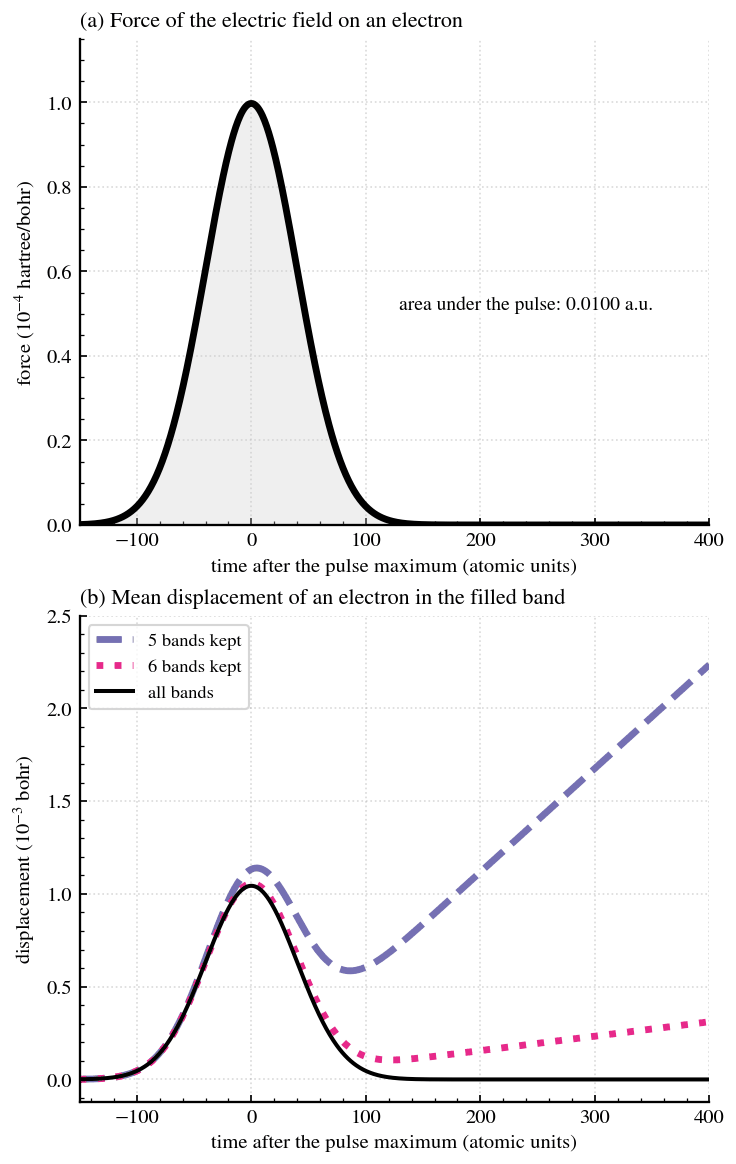

*The traveller is the average electron of a filled band, in a model insulator of periodic Gaussian wells with independent electrons. The pulse is slow on the scale of the gap, so the polarization is taken to follow the force without delay.*

**Panel (a), shaded area.** This is the whole impulse. A free electron would leave with a velocity of 0.01 atomic units and never stop.

**Panel (b), top of the black curve.** Our electron is held elastically. Divide its displacement here by the force directly above in (a): the polarizability is about 10.4 bohr²/hartree. With one electron per 256 bohr³, $\epsilon = 1+4\pi\times10.4/256 \approx 1.51$.

**Black curve, beyond 150.** The impulse has been delivered, yet the electron is back where it started and at rest. Every wavevector in the band has shifted by 0.01, but a full zone, shifted, is the same full zone. The lattice has taken up the momentum.

**Dashed curve, the dip.** Here only five bands are kept, while the diamagnetic current still counts every electron in full. The missing transitions leave part of that current uncancelled, as a forward drift. At the dip, the elastic return and the drift have equal and opposite velocities. The dotted curve, with its weaker drift, reaches this balance later, when the return has slowed further.

**Dashed curve, 200 to 400.** Take the rise, divide by the elapsed time, then by the impulse. You get about $5.5\times10^{-4}$, an inverse mass in units of the electron's. The truncated basis has released a carrier about as heavy as a proton.

**Dashed line, extended backwards.** Lay a ruler along the straight part. It meets zero displacement at the pulse maximum: for a symmetric pulse, the drift runs as if the whole kick had come at that instant.

**Right edge, dotted against dashed.** Both drifts extrapolate to that same origin, so the ratio of heights here is the ratio of false inverse masses. One more band has made the spurious carrier about seven times heavier.